# Reading the slope of a double-counting potential

The model is an exactly solved two-site dimer at finite temperature, with on average two electrons and repulsion $U$ on the d site only. DFT+DMFT must subtract a potential $V^*$ to recover the exact d occupation $n_d$.

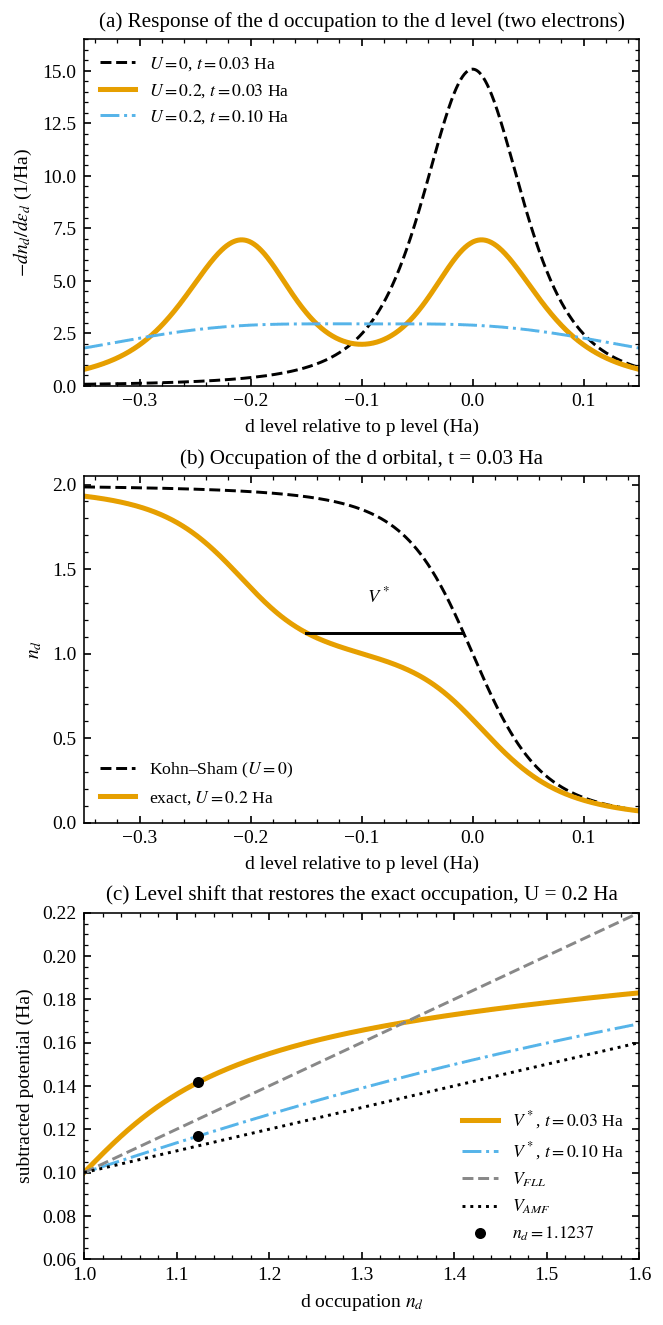

## From gap to slope

In (b), $V^*$ is the horizontal gap between the curves. Its growth with $n_d$ follows from the responses $R=-dn_d/d\epsilon_d$ in (a), each taken at the level where its curve in (b) reaches that $n_d$:

$$\frac{dV^*}{dn_d}=\frac1{R_{\rm orange}}-\frac1{R_{\rm black}}$$

| $n_d$ | Orange level; $R$ | Black level; $R$ | Slope of $V^*$ (Ha) |
|---|---|---|---|
| 1.0 | −0.10; 2.0 | 0.00; 15 | 0.43 |
| 1.45 | −0.21; 7 | −0.03; 11–12 | 0.05–0.06 |

Levels are in Ha, $R$ in 1/Ha.

## What the slopes decide

The standard formulas in (c) are straight lines, with slopes $U=0.2$ Ha (FLL) and $U/2=0.1$ Ha (AMF). Both agree with $V^*$ at $n_d=1$. From there the orange $V^*$ starts steeper than both and becomes flatter than both, so the grey FLL line catches up and crosses it near $n_d=1.35$.

The two dots add the last step. They share $n_d$ and $U$ but differ in hopping $t$, with the d level readjusted to keep $n_d$ equal. Their heights disagree, so no formula in $n_d$ and $U$ alone can serve both.